\section*{Appendix: Spectral densities for lattice hopping in one, two and three dimensions}

\subsection*{Premises and conventions}

Identical nuclei of spin $1/2$ and gyromagnetic ratio $\gamma$ move on a lattice of spacing $b$ that is a straight chain ($d=1$), a square net ($d=2$) or a simple cubic lattice ($d=3$), embedded in three-dimensional space. Lattice vectors $\mathbf r$ are measured in units of $b$, and $c$ is the mean number of spins per site. Frequencies $\omega$ are angular. The sign $\simeq$ means that the ratio of the two sides tends to one in the limit stated. The results hold under four premises.

(i) Each spin performs a continuous-time Markov walk, independent of the other walkers and of the spin states. It leaves its site at the rate $1/\tau$ and lands on each of the $2d$ neighbouring sites with equal probability. The positions are uniformly distributed and uncorrelated. Independence allows two spins to share a site, and their coupling is then set to zero. The mean square displacement is $b^2t/\tau$, so the diffusion coefficient is $D=b^2/(2\tau d)$.

(ii) The residence time obeys
\begin{equation}
\tau=\tau_0\,e^{\beta E_a},\qquad \beta=\frac{1}{k_BT},
\label{eq:arr}
\end{equation}
where $E_a>0$, $\tau_0$, $b$ and $c$ do not depend on the lattice temperature $T$.

(iii) Relaxation is caused by the dipolar coupling among these spins, of strength $\omega_d=\mu_0\gamma^2\hbar/(4\pi b^3)$ in SI units. The Larmor frequency $\omega_0$ and the nutation frequency $\omega_1$ in a resonant spin-locking field satisfy $\omega_d\ll\omega_1\ll\omega_0$. The coupling is treated to second order in the secular approximation, with relaxation rates small compared with $\omega_1$.

(iv) The Zeeman energy is described by a spin temperature, in the laboratory frame for $T_1$ and in the rotating frame for $T_{1\rho}$, and populations are linear in its inverse. The sample is a powder of randomly oriented crystallites. The final rates are orientation averages, which are the initial decay rates of the total magnetisation.

\subsection*{Relaxation rates in terms of one spectral density}

The dipolar Hamiltonian is
\begin{equation}
H_d=-\sqrt6\,\hbar\omega_d\sum_{i<j}\sum_{q=-2}^{2}u_q^*(\mathbf r_{ij})\,V_q^{ij},
\qquad
u_q(\mathbf r)=\frac{C_q(\hat{\mathbf r})}{r^3},\qquad u_q(\mathbf 0)=0 .
\label{eq:ham}
\end{equation}
Here $C_q=\sqrt{4\pi/5}\,Y_{2q}$, with the Condon--Shortley phase and the polar axis along the static field. The addition theorem reads $\sum_qC_q^*(\hat{\mathbf r})C_q(\hat{\mathbf r}')=P_2(\hat{\mathbf r}\cdot\hat{\mathbf r}')$, where $P_2$ is the Legendre polynomial. The spin operators are
\begin{equation}
V_0^{ij}=\frac{3I_z^iI_z^j-\mathbf I^i\cdot\mathbf I^j}{\sqrt6},\qquad
V_{\pm1}^{ij}=\mp\frac{I_\pm^iI_z^j+I_z^iI_\pm^j}{2},\qquad
V_{\pm2}^{ij}=\frac{I_\pm^iI_\pm^j}{2}.
\end{equation}
Operators that differ in $q$ or in the pair are orthogonal under the trace, and each has $\mathrm{Tr}\,V_q^\dagger V_q/\mathrm{Tr}\,1=1/16$.

Let $g(\mathbf r,t)$ be the probability that the separation of a pair changes by $\mathbf r$ in a time $t$. By premise (i), the autocorrelation of $u_q$, summed over all partners of one spin, is $c\,G_q(t)$, with
\begin{equation}
G_q(t)=\sum_{\mathbf r,\mathbf r'}u_q^*(\mathbf r)\,g(\mathbf r'-\mathbf r,|t|)\,u_q(\mathbf r'),
\qquad
J_q(\omega)=\int_{-\infty}^{\infty}G_q(t)\,e^{-i\omega t}\,\mathrm dt .
\label{eq:Gq}
\end{equation}
Opposite jumps are equally probable, so $g$ is even in $\mathbf r$, and $G_q$ and $J_q$ are real and even.

Under premise (iv) the rate is given by the Hebel--Slichter formula,
\begin{equation}
\frac1{T_1}=\frac12\,\frac{\sum_{m,n}w_{mn}(E_m-E_n)^2}{\sum_mE_m^2},
\end{equation}
where $E_m$ are the Zeeman energies and $w_{mn}$ the transition rates. By the golden rule, a term $\hbar\xi(t)V$ with a stationary random amplitude $\xi$ gives a rate $|\langle m|V|n\rangle|^2$ times the spectral density of $\xi$ at the transition frequency. Since $V_q$ changes the total magnetic quantum number by $q$, the sum over states becomes $q^2$ times a trace, and cross terms between different pairs vanish by orthogonality. For $N$ spins the sum over pairs is $N/2$ times the sum over partners, and $\mathrm{Tr}\,I_z^2/\mathrm{Tr}\,1=N/4$ for the total spin. The numerical factor is therefore $\frac12\cdot6\cdot\frac N2\cdot\frac1{16}\cdot\frac4N=\frac38$, and
\begin{equation}
\frac1{T_1}=\frac38\,c\,\omega_d^2\sum_qq^2J_q(q\omega_0).
\label{eq:T1q}
\end{equation}

In the rotating frame the spins are quantised along the locking field. Then $V_q=\sum_pR_{qp}V_p'$, where $R$ is the rank-two rotation matrix for a right angle and $V_p'$ changes the new quantum number by $p$. The same steps give
\begin{equation}
\frac1{T_{1\rho}}=\frac38\,c\,\omega_d^2\sum_{q,p}p^2|R_{qp}|^2J_q(q\omega_0+p\omega_1).
\label{eq:T1rq}
\end{equation}
The sum $\sum_pp^2|R_{qp}|^2$ is the mean square of a transverse component of an angular momentum $2$ in the state $q$, namely $(6-q^2)/2$. For $q=0$ all of it comes from $p=\pm2$, because $R_{0,\pm1}=0$. For $q\ne0$ premise (iii) lets us drop $p\omega_1$ beside $q\omega_0$.

A rotation of the crystallite mixes the five $u_q$ by an irreducible unitary representation. Hence $G=\sum_qG_q$ does not depend on orientation, and by Schur's orthogonality relations the powder average of each $G_q$ is $G/5$. With $J=\sum_qJ_q$ and $K=\frac3{20}c\,\omega_d^2$, Eqs.~\eqref{eq:T1q} and \eqref{eq:T1rq} become
\begin{equation}
\begin{aligned}
\frac1{T_1}&=K\left[J(\omega_0)+4J(2\omega_0)\right],\\
\frac1{T_{1\rho}}&=K\left[\tfrac32J(2\omega_1)+\tfrac52J(\omega_0)+J(2\omega_0)\right].
\end{aligned}
\label{eq:rates}
\end{equation}

\subsection*{Modes of the pair walk}

Either partner can jump, so the separation moves along each of the $2d$ unit vectors $\mathbf e$ at twice the single-spin rate $1/(2\tau d)$:
\begin{equation}
\frac{\partial g(\mathbf r,t)}{\partial t}=\frac1{\tau d}\sum_{\mathbf e}\left[g(\mathbf r+\mathbf e,t)-g(\mathbf r,t)\right],
\qquad g(\mathbf r,0)=\delta_{\mathbf r,\mathbf 0}.
\end{equation}
Plane waves are eigenfunctions of the right-hand side. Superposing them over the zone $|k_i|\le\pi$ gives
\begin{equation}
g(\mathbf r,t)=\int\frac{\mathrm d^dk}{(2\pi)^d}\,e^{i\mathbf k\cdot\mathbf r-\epsilon(\mathbf k)t/\tau},
\qquad
\epsilon(\mathbf k)=\frac2d\sum_{i=1}^d(1-\cos k_i).
\label{eq:eps}
\end{equation}
The reduced decay rate $\epsilon$ lies between $0$ and $4$. Its single zero in the zone is at $\mathbf k=0$, where $\epsilon=k^2/d+O(k^4)$.

Insertion into Eq.~\eqref{eq:Gq} factorises the two lattice sums:
\begin{equation}
G(t)=\int\frac{\mathrm d^dk}{(2\pi)^d}\,W(\mathbf k)\,e^{-\epsilon(\mathbf k)|t|/\tau},
\qquad
W=\sum_q|\tilde u_q|^2,
\qquad
\tilde u_q(\mathbf k)=\sum_{\mathbf r}u_q(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}.
\end{equation}
The transforms exist in the mean-square sense because $\sum_{\mathbf r\ne0}r^{-6}$ converges. We collect modes of equal decay rate in the non-negative density
\begin{equation}
\rho(\epsilon)=\int\frac{\mathrm d^dk}{(2\pi)^d}\,W(\mathbf k)\,\delta\bigl(\epsilon-\epsilon(\mathbf k)\bigr),
\qquad
\int_0^4\rho\,\mathrm d\epsilon=\sum_{\mathbf r\ne0}r^{-6},
\label{eq:rho}
\end{equation}
whose normalisation is Parseval's theorem. Each exponential in $G$ transforms into a Lorentzian, so that
\begin{equation}
J(\omega)=\tau f(x),\qquad x=\omega\tau,\qquad
f(x)=2\int_0^4\frac{\epsilon\,\rho(\epsilon)}{\epsilon^2+x^2}\,\mathrm d\epsilon .
\label{eq:f}
\end{equation}

\subsection*{Weight of the slow modes and decay of the correlation}

We now show that $W$ is continuous and tends to a positive limit $W_0$ as $\mathbf k\to0$. Since $W$ is invariant under rotation of the polar axis, that axis may be chosen freely.

For $d=1$ and $d=2$ the sum of $r^{-3}$ converges, so $\tilde u_q$ is continuous. On the chain we put the axis along the chain, where $C_0=1$ and the other $C_q$ vanish. On the square net we put it along the normal. Then $C_0=-1/2$ and $C_{\pm1}=0$, while $C_{\pm2}$ changes sign under a quarter turn and cancels from the sum at $\mathbf k=0$. Because $u_q$ is even, the difference $|\tilde u_q(\mathbf k)-\tilde u_q(0)|$ is bounded by $\sum r^{-3}\min(2,k^2r^2/2)$. Splitting this sum at $r=1/k$ shows that $W-W_0=O(k)$ on the net.

For $d=3$ the sum does not converge absolutely. We write $u_q=(1-\chi)u_q+\chi u_q$, with a smooth radial function $\chi$ that is zero near the origin and one beyond a finite radius. The first part gives a finite sum, continuous in $\mathbf k$. It vanishes at $\mathbf k=0$, because a rank-two harmonic sums to zero over any shell of cubic symmetry. By Poisson's formula the second part gives the sum of its continuum transforms at $\mathbf k+\mathbf h$ over the reciprocal lattice vectors $\mathbf h$. The terms with $\mathbf h\ne0$ converge uniformly, since $\chi u_q$ is smooth, and they cancel at $\mathbf k=0$ by the same symmetry. The expansion of a plane wave in spherical Bessel functions $j_l$ gives for the remaining term
\begin{equation}
\int\chi\,u_q\,e^{-i\mathbf k\cdot\mathbf r}\,\mathrm d^3r
=-4\pi C_q(\hat{\mathbf k})\int_0^\infty\chi(y/k)\,\frac{j_2(y)}{y}\,\mathrm dy
\;\longrightarrow\;-\frac{4\pi}3\,C_q(\hat{\mathbf k}).
\end{equation}
The last step uses $j_2(y)/y=-(j_1(y)/y)'$ and $j_1(y)/y\to1/3$ at the origin. This limit depends on the direction of $\mathbf k$, but the sum of its squared moduli over $q$ does not, by the addition theorem. Altogether
\begin{equation}
W_0=\begin{cases}
4\,\zeta(3)^2, & d=1,\\[2pt]
\frac14\bigl(\sum_{\mathbf r\ne0}r^{-3}\bigr)^2, & d=2,\\[2pt]
16\pi^2/9, & d=3,
\end{cases}
\label{eq:W0}
\end{equation}
where $\zeta$ is the Riemann zeta function.

As $\epsilon\to0$ the surfaces of constant $\epsilon$ become spheres of radius $k=(\epsilon d)^{1/2}$ and area $2\pi^{d/2}k^{d-1}/\Gamma(d/2)$. Multiplying this area by $W_0(2\pi)^{-d}\,\mathrm dk/\mathrm d\epsilon$ gives
\begin{equation}
\rho(\epsilon)\simeq\rho_d\,\epsilon^{d/2-1},
\qquad
\rho_d=\frac{W_0}{\Gamma(d/2)}\left(\frac d{4\pi}\right)^{d/2},
\label{eq:edge}
\end{equation}
that is, $\rho_1=W_0/(2\pi)$, $\rho_2=W_0/(2\pi)$ and $\rho_3=3\sqrt3\,W_0/(4\pi^2)$, each with its own $W_0$.

To take limits at long times or low frequencies, we split the integral over $\epsilon$ at a small fixed value. Below it, $\rho$ is bounded by a multiple of $\epsilon^{d/2-1}$, so dominated convergence applies after rescaling. Above it, the finite total weight in Eq.~\eqref{eq:rho} bounds the contribution. For $G(t)$ the upper part decays exponentially, and the substitution $y=\epsilon t/\tau$ in the lower part gives
\begin{equation}
G(t)\simeq\rho_d\,\Gamma(d/2)\left(\frac\tau t\right)^{d/2}
=W_0\left(\frac{b^2}{8\pi Dt}\right)^{d/2},\qquad t\gg\tau .
\label{eq:tail}
\end{equation}
The pair correlation thus decays as $t^{-d/2}$. Its time integral, and with it $J(0)$, is finite for $d=3$ and diverges for $d=1$ and $d=2$.

\subsection*{Fast hopping: $\omega\tau\ll1$}

The integrals needed follow from the beta function $B$:
\begin{equation}
\int_0^\infty\frac{y^{s-1}\,\mathrm dy}{(1+y^2)^n}=\frac12B\!\left(\frac s2,\,n-\frac s2\right),\qquad 0<s<2n .
\label{eq:beta}
\end{equation}
For $n=1$ the value is $\pi/\sqrt2$ at both $s=1/2$ and $s=3/2$. For $n=2$ it is $\pi/(4\sqrt2)$ at $s=3/2$ and $1/2$ at $s=2$.

For $d=1$ the upper part of Eq.~\eqref{eq:f} stays bounded as $x\to0$. In the lower part we put $\epsilon=xy$ and obtain
\begin{equation}
f(x)\simeq\frac{2\rho_1}{\sqrt x}\int_0^\infty\frac{y^{1/2}\,\mathrm dy}{1+y^2}=\frac{W_0}{\sqrt{2x}},
\qquad
J(\omega)\simeq W_0\sqrt{\frac{\tau}{2\omega}} .
\label{eq:J1}
\end{equation}

For $d=2$ we separate the constant $\rho_2$ from $\rho$ and integrate it directly:
\begin{equation}
f(x)=\rho_2\ln\frac{16+x^2}{x^2}+2\int_0^4\frac{\epsilon\,(\rho-\rho_2)}{\epsilon^2+x^2}\,\mathrm d\epsilon .
\end{equation}
The estimate $W-W_0=O(k)$ implies $\rho-\rho_2=O(\sqrt\epsilon)$, so the second term has a finite limit as $x\to0$. Absorbing that limit in a pure number $x_0$ gives
\begin{equation}
J(\omega)\simeq\frac{W_0}{\pi}\,\tau\ln\frac{x_0}{\omega\tau},
\qquad
\ln x_0=\ln4+\int_0^4\left(\frac{\rho}{\rho_2}-1\right)\frac{\mathrm d\epsilon}{\epsilon}.
\label{eq:J2}
\end{equation}

For $d=3$ the number $f(0)=2\int_0^4\rho\,\mathrm d\epsilon/\epsilon$ is finite, and we subtract $f(x)$ from it. The upper part of the difference is $O(x^2)$, and $\epsilon=xy$ in the lower part gives
\begin{equation}
f(0)-f(x)=2\int_0^4\frac{x^2\rho\,\mathrm d\epsilon}{\epsilon(\epsilon^2+x^2)}
\simeq2\rho_3\sqrt x\int_0^\infty\frac{y^{-1/2}\,\mathrm dy}{1+y^2}
=\sqrt2\,\pi\rho_3\sqrt x .
\end{equation}
With $W_0=16\pi^2/9$ and $\tau=b^2/(6D)$ this becomes
\begin{equation}
J(0)-J(\omega)\simeq A\sqrt\omega,\qquad J(0)=\tau f(0),\qquad
A=\frac{4\pi\sqrt6}{3}\,\tau^{3/2}=\frac{2\pi}9\,\frac{b^3}{D^{3/2}} .
\label{eq:J3}
\end{equation}

The weights in each line of Eq.~\eqref{eq:rates} add up to $5$. For $d=3$ both rates therefore approach $5\tau f(0)K$, and $J(0)$ cancels from their difference $\Delta=1/T_{1\rho}-1/T_1=\frac32K[J(2\omega_1)+J(\omega_0)-2J(2\omega_0)]$. Inserting Eq.~\eqref{eq:J3} gives, for $\omega_0\tau\ll1$,
\begin{equation}
\Delta\simeq\frac{\pi}{20}\,\frac c{b^3}\left(\frac{\mu_0\gamma^2\hbar}{4\pi}\right)^2
\frac{(2\sqrt2-1)\sqrt{\omega_0}-\sqrt{2\omega_1}}{D^{3/2}} .
\label{eq:Delta}
\end{equation}
At given $\gamma$ and frequencies, this difference determines $D$ from the spin density $c/b^3$.

\subsection*{Slow hopping: $\omega\tau\gg1$}

Since $0\le\epsilon\le4$, the denominator in Eq.~\eqref{eq:f} lies between $x^2$ and $x^2+16$. Hence, for every $d$ and every $x>0$,
\begin{equation}
\frac{2\Lambda}{x^2+16}\le f(x)\le\frac{2\Lambda}{x^2},
\qquad
\Lambda=\int_0^4\epsilon\,\rho\,\mathrm d\epsilon ,
\label{eq:bounds}
\end{equation}
and for $\omega\tau\gg1$
\begin{equation}
J(\omega)\simeq\frac{2\Lambda}{\tau\omega^2}.
\label{eq:slow}
\end{equation}
The dimension enters this law through the constant $\Lambda$ and leaves the exponents unchanged.

To evaluate $\Lambda$ we write $\epsilon(\mathbf k)=d^{-1}\sum_i|e^{ik_i}-1|^2$. The $d$ axes are equivalent, and multiplication of $\tilde u_q$ by $e^{ik_i}-1$ corresponds to a difference along one bond. Parseval's theorem then gives, for any one unit vector $\mathbf e$ and $\mathbf r'=\mathbf r+\mathbf e$,
\begin{equation}
\Lambda=\sum_{\mathbf r}\sum_q|u_q(\mathbf r')-u_q(\mathbf r)|^2
=2+\sum_{\mathbf r\ne\mathbf 0,-\mathbf e}\left[\frac1{r^6}+\frac1{r'^6}-\frac{2P_2(\hat{\mathbf r}\cdot\hat{\mathbf r}')}{r^3r'^3}\right].
\label{eq:Lambda}
\end{equation}
The term $2$ comes from the two bonds that touch the origin. Substituting Eq.~\eqref{eq:slow} into Eq.~\eqref{eq:rates} yields
\begin{equation}
\frac1{T_1}\simeq\frac{4K\Lambda}{\tau\omega_0^2},
\qquad
\frac1{T_{1\rho}}\simeq\frac{K\Lambda}{\tau}\left(\frac3{4\omega_1^2}+\frac{11}{2\omega_0^2}\right),
\label{eq:slowrates}
\end{equation}
for $\omega_0\tau\gg1$ and $\omega_1\tau\gg1$ respectively.

\subsection*{Slopes of the Arrhenius plot}

Equation~\eqref{eq:arr} gives $\partial\ln\tau/\partial\beta=E_a$. At fixed frequency, Eq.~\eqref{eq:f} then leads to
\begin{equation}
\frac{\partial\ln J}{\partial\beta}=E_a\,\sigma(x),\qquad
\sigma=1+\frac{xf'(x)}{f(x)},\qquad
xf'(x)=-4x^2\int_0^4\frac{\epsilon\,\rho\,\mathrm d\epsilon}{(\epsilon^2+x^2)^2}.
\label{eq:sigma}
\end{equation}
Combining the two integrals shows that $\sigma$ is the mean of $(\epsilon^2-x^2)/(\epsilon^2+x^2)$ with the non-negative weight $\epsilon\rho/(\epsilon^2+x^2)$. This fraction increases with $\epsilon$, so its values at $\epsilon=0$ and $\epsilon=4$ bound the mean:
\begin{equation}
-1\le\sigma(x)\le-1+\frac{32}{x^2+16}.
\label{eq:sigmabound}
\end{equation}
Thus $\sigma\to-1$ as $x\to\infty$ in every dimension.

The limit $x\to0$ depends on $d$. For $d=3$ the weight tends to the integrable function $\rho/\epsilon$ and the fraction tends to one, so $\sigma\to1$. For $d=2$ the substitution $\epsilon=xy$ and Eq.~\eqref{eq:beta} give $xf'\to-2\rho_2=-W_0/\pi$, whence $1-\sigma\simeq1/\ln(x_0/x)$. For $d=1$ they give $xf'\simeq-\pi\rho_1/\sqrt{2x}$, which is $-f/2$ by Eq.~\eqref{eq:J1}, so $\sigma\to1/2$.

Each rate in Eq.~\eqref{eq:rates} is a sum of positive terms. Its logarithmic slope is therefore the mean of $E_a\sigma$ over its arguments, weighted by those terms. For $d=2$ the two logarithms in $1/T_1$ combine into five times $L=\ln[x_0/(2^{4/5}\omega_0\tau)]$. The slopes of the two flanks are
\begin{equation}
\frac{\partial\ln(1/T_1)}{\partial\beta}\simeq
\begin{cases}
-E_a, & \omega_0\tau\gg1,\quad d=1,2,3,\\[2pt]
E_a, & \omega_0\tau\ll1,\quad d=3,\\[2pt]
E_a\,(1-1/L), & \omega_0\tau\ll1,\quad d=2,\\[2pt]
E_a/2, & \omega_0\tau\ll1,\quad d=1.
\end{cases}
\label{eq:slopes}
\end{equation}
The slope is positive for small $\omega_0\tau$ and, by Eq.~\eqref{eq:sigmabound}, negative for $\omega_0\tau>4$, so $1/T_1$ passes through a maximum between the flanks. The low-temperature flank gives $E_a$ whatever the dimension. The ratio of the high-temperature slope to the magnitude of the low-temperature slope tends to one in three dimensions, approaches one logarithmically from below in two, and tends to one half in one. The slope of $\ln(1/T_{1\rho})$ has the same limiting values, for $\omega_1\tau\gg1$ on the cold side and for $\omega_0\tau\ll1$ on the hot side.

The plot below shows both rates of Eq.~\eqref{eq:rates} for the chain ($d=1$), with $\omega_1/\omega_0=0.005$ and the dipolar sum cut off after third neighbours; since $\ln\tau$ is linear in $\beta$, it is an Arrhenius plot with the hot side on the left. The rate $1/T_1$ rises as $\tau^{1/2}$ and falls as $1/\tau$, along the asymptotes that follow from Eqs.~\eqref{eq:J1} and \eqref{eq:slowrates}, with its maximum at $\omega_0\tau$ of order one. The rate $1/T_{1\rho}$ has the same unequal flanks but peaks at a lower temperature, where $2\omega_1\tau$ is of order one.

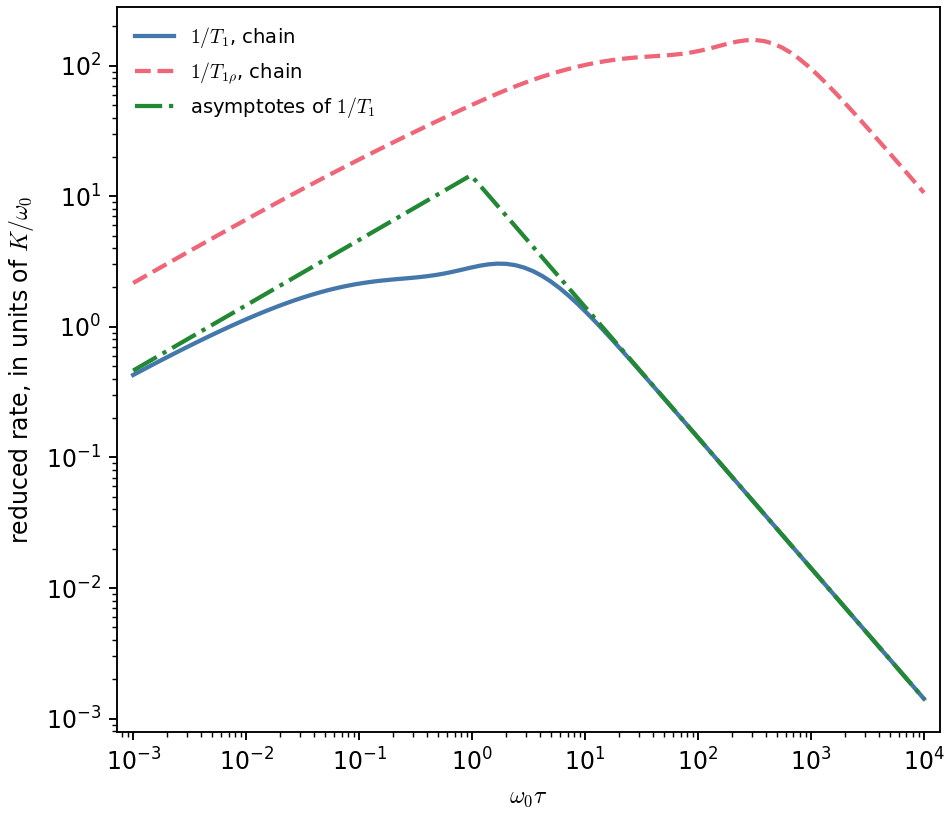

\subsection*{Numerical illustration: $^{19}$F in a model of superionic BaF$_2$}

The anion sites of the fluorite structure form a simple cubic lattice whose spacing is half the lattice constant $a$. For BaF$_2$ we take $a=6.2001$~\AA{} (compiled value; Interscience Publishers, second edition, 1963; temperature not stated), so that $d=3$ and $b=3.100$~\AA. The fluorine nuclei are modelled as spins $1/2$ that obey premises (i)--(iv), with the assumed parameters $c=1$, $\gamma/2\pi=40$~MHz/T, $E_a=0.7$~eV and $\tau_0=0.01$~ps. The times and rates below are those of this model.

The coupling is $\omega_d/2\pi=3.56$~kHz, which gives $K=75.0$~ms$^{-2}$. We choose $\omega_0/2\pi=20$~MHz and $\omega_1/2\pi=100$~kHz, in accord with the ordering of frequencies in premise (iii). Summing Eq.~\eqref{eq:Lambda} over the bonds inside the cubes $|r_i|\le4$ and $|r_i|\le5$ gives $\Lambda=12.94$ and $\Lambda=12.94$ respectively, and we use the second value.

At $T=350$~K the residence time is $\tau=0.120$~ms. The smallest argument in Eq.~\eqref{eq:rates} is $x=2\omega_1\tau=151$, so both rates lie on their low-temperature flanks. Equation~\eqref{eq:slowrates} gives
\begin{equation}
T_1=488\ \mathrm{s},\qquad T_{1\rho}=65.1\ \mathrm{ms}.
\end{equation}
By Eq.~\eqref{eq:bounds}, the relative error made in replacing $J$ by its asymptote is bounded by $16/x^2$, or $0.070$ per cent. By Eq.~\eqref{eq:sigmabound}, both Arrhenius slopes equal $-E_a$ to within $0.14$ per cent.

At $T=900$~K the residence time is $\tau=83.1$~ps and $D=0.193$~nm$^2$/ns. The largest argument is now $2\omega_0\tau=0.0209$, so both rates lie on their high-temperature flanks. Their common leading term $5\tau f(0)K$ has the slope $+E_a$, and the square-root law separates them, according to Eq.~\eqref{eq:Delta}, by
\begin{equation}
\frac1{T_{1\rho}}-\frac1{T_1}\simeq0.017\ \mathrm{s}^{-1}.
\end{equation}
This difference is proportional to $\tau^{3/2}$, so its own Arrhenius slope is $3E_a/2=1.05$~eV.